Placzek–Teller coefficients of a symmetric top

The Placzek–Teller coefficient b(J,J′) is the fraction of a molecule's anisotropic Raman scattering strength that carries it from rotational level J to level J′. We derive it as a squared 3j symbol, reduce it to closed form, and use it to compute the first rotational Raman lines of a model of the process gas CH₃F.

1. Premises and conventions

Premise 1. The molecule is a rigid symmetric top with a rotation axis of order three or higher. It stays in one totally symmetric electronic and vibrational state. Its rotational states are |J,K,M⟩, where J is the angular momentum quantum number, K its projection on the molecular axis and M its projection on the laboratory Z axis. Both K and M run from −J to J. The energies are

E/(hc) = BJ(J+1) + (A − B)K².   (1)

The rotational constants A and B are wavenumbers, and A > B for a prolate top.

Premise 2. The light is non-resonant, and Placzek's polarizability approximation is adopted. The molecule responds through a real symmetric tensor α that is fixed in its frame and independent of rotational state and nuclear spin. We write α as a polarizability volume, the SI value divided by 4πε₀. For incident irradiance I₀, the power scattered per unit solid angle in a transition i → f is

16π⁴ νₛ⁴ I₀ |⟨f| eₛ·α·e₀ |i⟩|².

Here e₀ and eₛ are the incident and detected polarization vectors. The scattered wavenumber νₛ is the laser wavenumber ν₀ minus the molecule's energy gain divided by hc.

Premise 3. The molecules scatter independently and are in thermal equilibrium without static fields, so all M states of a level are equally populated.

The laser travels along X and is polarized along Z. Light is collected along Y through an analyzer set along Z or X.

Orientation is given by the Euler angles φ, θ, χ in the z-y-z convention, with volume element dω = sin θ dφ dθ dχ. The Wigner rotation functions, with Condon–Shortley phases, are

D(j; m,k) = exp(−imφ) d(j; m,k; θ) exp(−ikχ).

With a star for complex conjugation, the normalized wavefunction of |J,K,M⟩ is √[(2J+1)/(8π²)] D*(J; M,K).

A 3j symbol is written on one line as (j₁ j₂ j₃; m₁ m₂ m₃). It vanishes unless m₁ + m₂ + m₃ = 0, each |m| is at most its j, and the triangle rule |j₁ − j₂| ≤ j₃ ≤ j₁ + j₂ holds.

2. The polarizability in the laboratory frame

An axis of order three or higher makes α isotropic in the plane perpendicular to it. The tensor therefore has one principal value α∥ along the axis and two equal values α⊥ across it. Define the mean ᾱ = (α∥ + 2α⊥)/3 and the anisotropy γ = α∥ − α⊥. If n = (sin θ cos φ, sin θ sin φ, cos θ) is the unit vector along the axis, then

αᵢⱼ = ᾱ δᵢⱼ + γ(nᵢnⱼ − δᵢⱼ/3).

The rank-2 rotation functions needed are D*(2; 0,0) = P₂(cos θ) = (3cos²θ − 1)/2 and D*(2; ±1,0) = ∓√(3/2) sin θ cos θ exp(±iφ). The two detected components become

α_ZZ = ᾱ + (2/3)γ D*(2; 0,0),
α_XZ = γ sin θ cos θ cos φ = (γ/√6)[D*(2; −1,0) − D*(2; 1,0)].   (2)

The constant ᾱ cannot connect different rotational states, because they are orthogonal. Every change of rotational state is thus governed by matrix elements of D*(2; p,q), where p is the laboratory index and q the molecular index.

3. The coefficient as a squared 3j symbol

The matrix element is an integral over three rotation functions. We use two standard identities. The first is D*(j; m,k) = (−1)^(m−k) D(j; −m,−k). The second is

∫ D(j₁; m₁,k₁) D(j₂; m₂,k₂) D(j₃; m₃,k₃) dω = 8π² (j₁ j₂ j₃; m₁ m₂ m₃)(j₁ j₂ j₃; k₁ k₂ k₃).

The complex conjugate of our matrix element contains the product D(J; M,K) D(2; p,q) D*(J′; M′,K′). Apply the first identity to the last factor, then integrate with the second. The result is real, so it equals the matrix element itself:

⟨J′,K′,M′| D*(2; p,q) |J,K,M⟩ = (−1)^(M′−K′) √[(2J+1)(2J′+1)] (J 2 J′; M p −M′)(J 2 J′; K q −K′).   (3)

The 3j symbols require M′ = M + p, K′ = K + q and |J′ − J| ≤ 2.

The energy (1) does not depend on M. We therefore square (3), sum over M′ and average over the 2J+1 initial values of M. For fixed p, and with the triangle rule satisfied, orthogonality of the 3j symbols gives

Σ over M, M′ of (J 2 J′; M p −M′)² = 1/5.

The averaged square of (3) is then b/5 for every p, where

b = (2J′+1) (J 2 J′; K q −K′)².   (4)

This is the Placzek–Teller coefficient. The other orthogonality relation of the 3j symbols, the sum over the third angular momentum, gives for fixed J, K and q

Σ over J′ of b = 1.   (5)

The coefficients are thus non-negative fractions of a fixed total. Every rotation function in (2) has q = 0, so ΔK = 0 in the pure rotational spectrum. From here on, b(J,J′) means (4) with q = 0 and K′ = K.

Let W denote the squared matrix element of a component in (2), summed over M′ and averaged over M. For α_ZZ the anisotropic part gives (4/9)γ² × b/5. Its cross term with ᾱ contains the sum over M of ⟨J,K,M|P₂|J,K,M⟩. This sum is zero, because unitarity makes the sum over M of |D(J; M,K)|² equal to 1 at every orientation, and P₂ integrates to zero over the sphere.

For α_XZ the terms p = 1 and p = −1 lead to different M′. Their squares add, giving (γ²/6) × 2 × b/5. Hence

W_ZZ = ᾱ² δ(J,J′) + (4/45)γ² b(J,J′),
W_XZ = (1/15)γ² b(J,J′),   (6)

where δ is the Kronecker delta. Every line with J′ ≠ J has the depolarization ratio W_XZ/W_ZZ = 3/4.

4. Closed forms for ΔK = 0

Since b does not depend on M, we may extract it from (3) at any convenient M. Choose M = K and p = q = 0. The two 3j symbols are then identical and the phase is +1, so

b(J,J′) = √[(2J′+1)/(2J+1)] ⟨J′,K,K| P₂ |J,K,K⟩.   (7)

The integrals over φ and χ give 4π². What remains is an integral over x = cos θ from −1 to 1, between the orthonormal functions

u(J) = √[(2J+1)/2] d(J; K,K; θ).

Here d(J; K,K; θ) equals [(1+x)/2]^|K| times the Jacobi polynomial in x of degree J − |K| with parameters 0 and 2|K|. In this normalization the three-term recurrence of the Jacobi polynomials reads

x u(J) = r(J+1) u(J+1) + a(J) u(J) + r(J) u(J−1),

a(J) = K²/[J(J+1)],
r(J) = (J² − K²)/{J √[(2J−1)(2J+1)]},   (8)

with a(0) = r(0) = 0. Multiplication by x is therefore a symmetric tridiagonal matrix. Because P₂ = (3x² − 1)/2, we need the square of that matrix, which is a sum over all two-step paths from J to J′.

Case J′ = J + 2. There is one path, through J + 1. The element of P₂ is

(3/2) r(J+1) r(J+2) = 3[(J+1)² − K²][(J+2)² − K²]/{2(J+1)(J+2)(2J+3) √[(2J+1)(2J+5)]}.

Multiplying by √[(2J+5)/(2J+1)], as (7) requires, removes the root:

b(J,J+2) = 3[(J+1)² − K²][(J+2)² − K²]/[2(J+1)(J+2)(2J+1)(2J+3)].   (9)

Case J′ = J + 1. There are two paths, with the diagonal step taken first or last. The element of P₂ is (3/2) r(J+1)[a(J) + a(J+1)]. For J ≥ 1,

a(J) + a(J+1) = [K²/(J+1)] [1/J + 1/(J+2)] = 2K²/[J(J+2)].

Insert r(J+1) from (8) and multiply by √[(2J+3)/(2J+1)]:

b(J,J+1) = 3K²[(J+1)² − K²]/[J(J+1)(J+2)(2J+1)].   (10)

Case J′ = J. There are three paths: down and back, up and back, and two diagonal steps. Thus

b(J,J) = (3/2)[r(J)² + r(J+1)² + a(J)²] − 1/2.

For J ≥ 1, write L = J(J+1) and N = (2J−1)(2J+3) = 4L − 3. Collect the square bracket by powers of K:

K⁰: J²/(4J² − 1) + (J+1)²/[(2J+1)(2J+3)] = (2L − 1)/N,
K²: −2/(4J² − 1) − 2/[(2J+1)(2J+3)] = −4/N,
K⁴: 1/[J²(4J² − 1)] + 1/[(J+1)²(2J+1)(2J+3)] + 1/L² = 6/(LN).

The term without K in b(J,J) is [3(2L − 1) − N]/(2N) = L/N. Therefore b(J,J) = (L − 6K² + 9K⁴/L)/N, whose numerator is a perfect square divided by L:

b(J,J) = [J(J+1) − 3K²]²/[J(J+1)(2J−1)(2J+3)].   (11)

For J = 0 the triangle rule gives b(0,0) = b(0,1) = 0, and (9) gives b(0,2) = 1.

Downward transitions. A squared 3j symbol is unchanged when two columns are exchanged or all projections change sign. Equation (4) then implies

(2J+1) b(J,J′) = (2J′+1) b(J′,J).

Applying this to (10) and (9) gives, for J ≥ 2,

b(J,J−1) = 3K²(J² − K²)/[(J−1)J(J+1)(2J+1)],
b(J,J−2) = 3[(J−1)² − K²](J² − K²)/[2(J−1)J(2J−1)(2J+1)].   (12)

The remaining coefficient b(1,0) is zero by the triangle rule. Equations (9) to (12) hold under Premises 1 to 3 for prolate and oblate tops alike, since A and B do not enter them.

The projection K decides how the fixed total (5) is shared, as the plot of the five coefficients at J = 20 shows; only integer K on the curves is physical. The coefficients with ΔJ = ±2 are largest at K = 0 and fall as |K| grows, while those with ΔJ = ±1 start from zero and pass through a maximum. The coefficient b(J,J) dips to zero where 3K² = J(J+1) and then rises to dominate, reaching 0.86 at |K| = J.

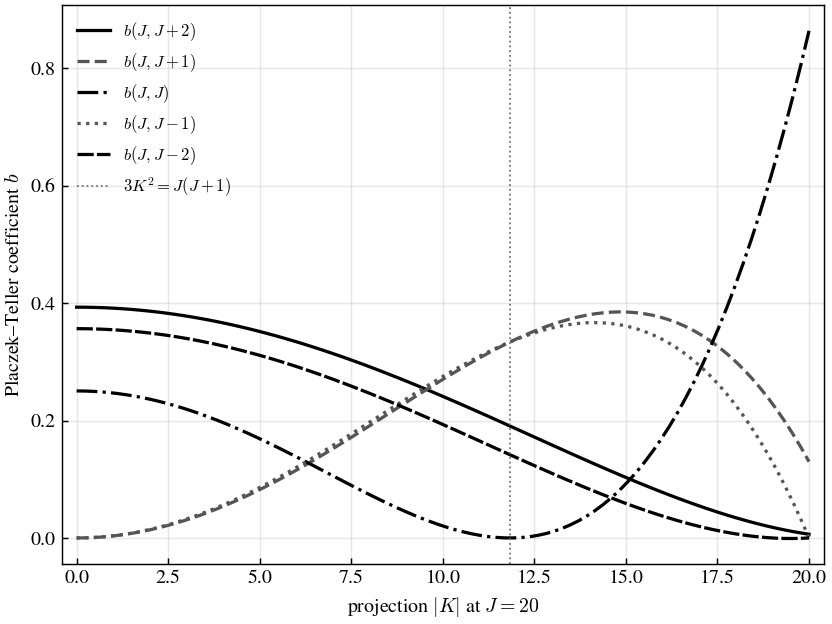

5. Line positions

The branches with J′ − J = −2, −1, 0, 1, 2 are called O, P, Q, R and S. A line is labeled by its initial J. With ΔK = 0 the K² term of (1) cancels, so all K components of a line coincide. The Stokes shifts ν₀ − νₛ are

R(J): B[(J+1)(J+2) − J(J+1)] = 2B(J+1),
S(J): B[(J+2)(J+3) − J(J+1)] = 2B(2J+3).

The Q branch is unshifted, and the O and P branches lie on the anti-Stokes side.

By (10), an R line needs K ≠ 0. For K = 0 the diagonal elements a(J) vanish, so no two-step path changes J by one. The first R line that (10) allows is therefore R(1), at 4B.

The S lines lie at 6B, 10B, 14B and so on, and S(J) coincides with R(2J+2). The R lines of odd J lie at 4B, 8B, 12B and so on, where there is no S line. These peaks come entirely from molecules rotating about their symmetry axis.

6. Numerical illustration: a model of CH₃F

Model CH₃F as a rigid prolate top with three equivalent protons around a threefold C–F axis. Assume A = 5.2 cm⁻¹, B = 0.85 cm⁻¹ and a nonzero γ. The shifts and intensities below belong to this model. The gas is at T = 300 K and the laser wavelength is 532 nm.

For J = 3, equations (9) to (12) give the following coefficients. Each row sums to 1 before rounding, as (5) requires.

|K|    O        P        Q        R        S
0      0.257    0    0.267    0    0.476
1      0.171    0.143    0.150    0.107    0.429
2      0    0.357    0    0.343    0.300
3      0    0    0.417    0.450    0.133

To add the K components of a line we need their nuclear spin weights g(K). A rotation by 2π/3 about the axis permutes the three protons cyclically. This permutation is even, so the Pauli principle requires it to leave the total wavefunction unchanged. It multiplies the rotational function by exp(2πiK/3), and the spin function must supply the inverse factor.

Of the eight proton spin product states, two are unchanged by the permutation: all up and all down. The other six form two cycles of three, and each cycle yields the eigenvalues 1, exp(2πi/3) and exp(−2πi/3) once. Hence g(K) = 4 when K is a multiple of 3, including zero, and g(K) = 2 otherwise. The carbon and fluorine spins contribute a common factor.

Combining Premise 2, equation (6) and the Boltzmann distribution, with Boltzmann constant k_B, gives the intensity of a shifted line:

I(J,J′) ∝ νₛ⁴ (2J+1) × Σ over K from −J to J of g(K) exp[−E(J,K)/(k_B T)] b(J,J′).   (13)

The partition function, γ² and the analyzer factor cancel in ratios of these lines. Relative to S(0), equation (13) gives:

Shift    Shift in cm⁻¹    R line    S line    Peak total
4B       3.4    R(1): 1.46    none    1.46
6B       5.1    R(2): 3.20    S(0): 1    4.20
8B       6.8    R(3): 7.77    none    7.77
10B      8.5    R(4): 10.19    S(1): 2.95    13.14
12B      10.2    R(5): 11.96    none    11.96
14B      11.9    R(6): 14.92    S(2): 5.51    20.43

In each of the three coincident pairs the R line is the stronger. The R lines carry 84 % of the summed intensity of these six peaks. Molecules with K = 0 alone would give peaks spaced by 4B = 3.4 cm⁻¹. The R lines of the molecules with K ≠ 0 halve that spacing to 2B = 1.7 cm⁻¹.